# Oral examination: the correlation length of an Ising strip

**Examiner:** We have a model magnet: spins of $\pm1$ on a square lattice, with nearest neighbours coupled by $J = 5.49$ meV so that they prefer to align. What does the correlation length $\xi$ tell you?

**Student:** How far one spin's influence reaches. The correlation between two spins a long distance $r$ apart falls roughly as $e^{-r/\xi}$.

**Examiner:** For an infinite lattice above its critical temperature $T_c$, there is a short exact formula along a lattice axis:

$$\xi = \frac{1}{\ln\coth K - 2K}, \qquad K = \frac{J}{k_BT}.$$

I have an endless strip only three sites wide, with its long edges joined to make a tube. May I use the formula at 90.9 K? $T_c$ is 144.6 K.

**Student:** I think so. Trouble should come only near $T_c$, and we are more than 50 K away. With $J/k_B = 63.7$ K, $K = 0.701$. The denominator is $0.503 - 1.402 = -0.899$, so $\xi = -1.1$. A length is positive, so I'd take 1.1 lattice spacings.

**Examiner:** Here are the exact results for four such strips. Find yours in panel (a).

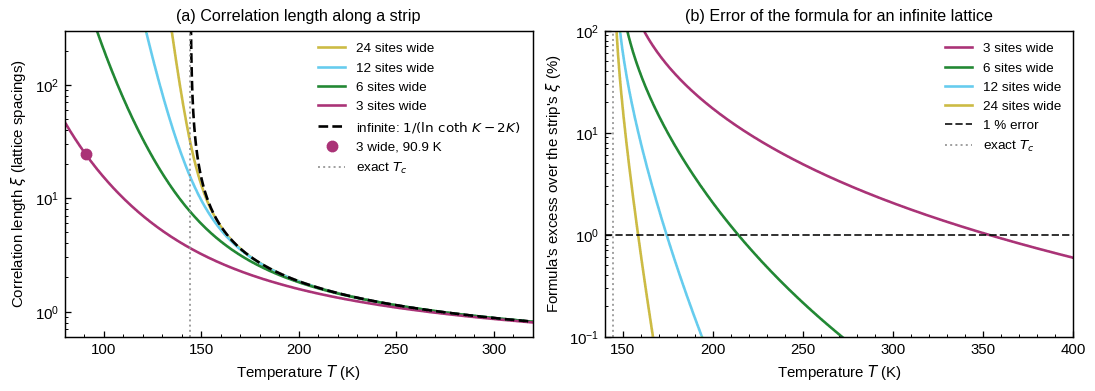

**Student:** The magenta dot. It is at more than ten spacings, so my 1.1 is badly wrong. And the dashed curve, the formula, never comes to the left of the dotted line.

**Examiner:** What does the minus sign tell you, then?

**Student:** That I have left the formula's range. I shouldn't have thrown the sign away.

**Examiner:** Stay left of the dotted line and go up at one temperature, from curve to curve. What makes $\xi$ so large there?

**Student:** The wider the strip, the longer $\xi$. At low temperature the strip must consist of long stretches, mostly up or mostly down. To reverse, it needs a wall right across, which breaks at least one bond per row, at $2J$ each. A wider strip has costlier walls, so they are rarer and the stretches longer.

**Examiner:** Good. Now go to the warm side. In panel (b), where may I use the formula for the strip 12 sites wide, if I accept an error of 1 %?

**Student:** The light blue curve crosses the dashed line at about 174 K, and keeps falling. So from 174 K upwards, about 30 K above $T_c$.

**Examiner:** Is 30 K the rule?

**Student:** No, the crossings are spread out. The yellow strip, 24 wide, is good from about 158 K, while the magenta one has to wait until about 353 K. The margin depends on the width.

**Examiner:** Find what the crossings have in common. Take your two temperatures back to the dashed curve in panel (a).

**Student:** At 174 K it reads about 3 spacings, and at 158 K about 6. The widths are 12 and 24, so both strips are about four correlation lengths wide.

**Examiner:** Test that on the narrowest strip. Panel (a) stops too early, so calculate.

**Student:** At 353 K, $K = 0.180$, and

$$\xi = \frac{1}{1.726 - 0.360} = 0.73.$$

Then $3/0.73 = 4.1$. Four again, even though $\xi$ is now shorter than one lattice spacing.

**Examiner:** Why should the ratio $w/\xi$ matter, with $w$ the width?

**Student:** A strip differs from an infinite lattice because influence can travel round the tube and come back to where it started. Over that path it fades roughly as $e^{-w/\xi}$. For a ratio of four, $e^{-4} = 0.018$, which is the right size for an error of a percent or so.

**Examiner:** Then predict what an error of 0.1 % requires.

**Student:** Ten times less error needs $w/\xi$ to grow by about $\ln 10 = 2.3$. So the strip should be about six correlation lengths wide.

**Examiner:** The bottom edge of panel (b) is 0.1 %. Check with the light blue curve.

**Student:** I take the temperature where it leaves the panel, and go to the dashed curve in (a) at that temperature. The height there is about 2, and $12/2 = 6$. It works.

**Examiner:** So state the range in which the simple formula is good enough.

**Student:** Above $T_c$, and with

$$w \gtrsim 4\,\xi \ \text{ for 1 \%}, \qquad w \gtrsim 6\,\xi \ \text{ for 0.1 \%}.$$

I can put the formula's own $\xi$ into the test, so I don't need the exact strip result to know whether I can do without it.

**Examiner:** Last question. A strip 48 sites wide isn't drawn. From what temperature would you trust the formula to 1 %?

**Student:** I need $\xi$ to be at most $48/4 = 12$. I find 12 on the vertical axis of panel (a), go across to the dashed curve, and then down. That gives a little over 150 K, less than 10 K above $T_c$.

The calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
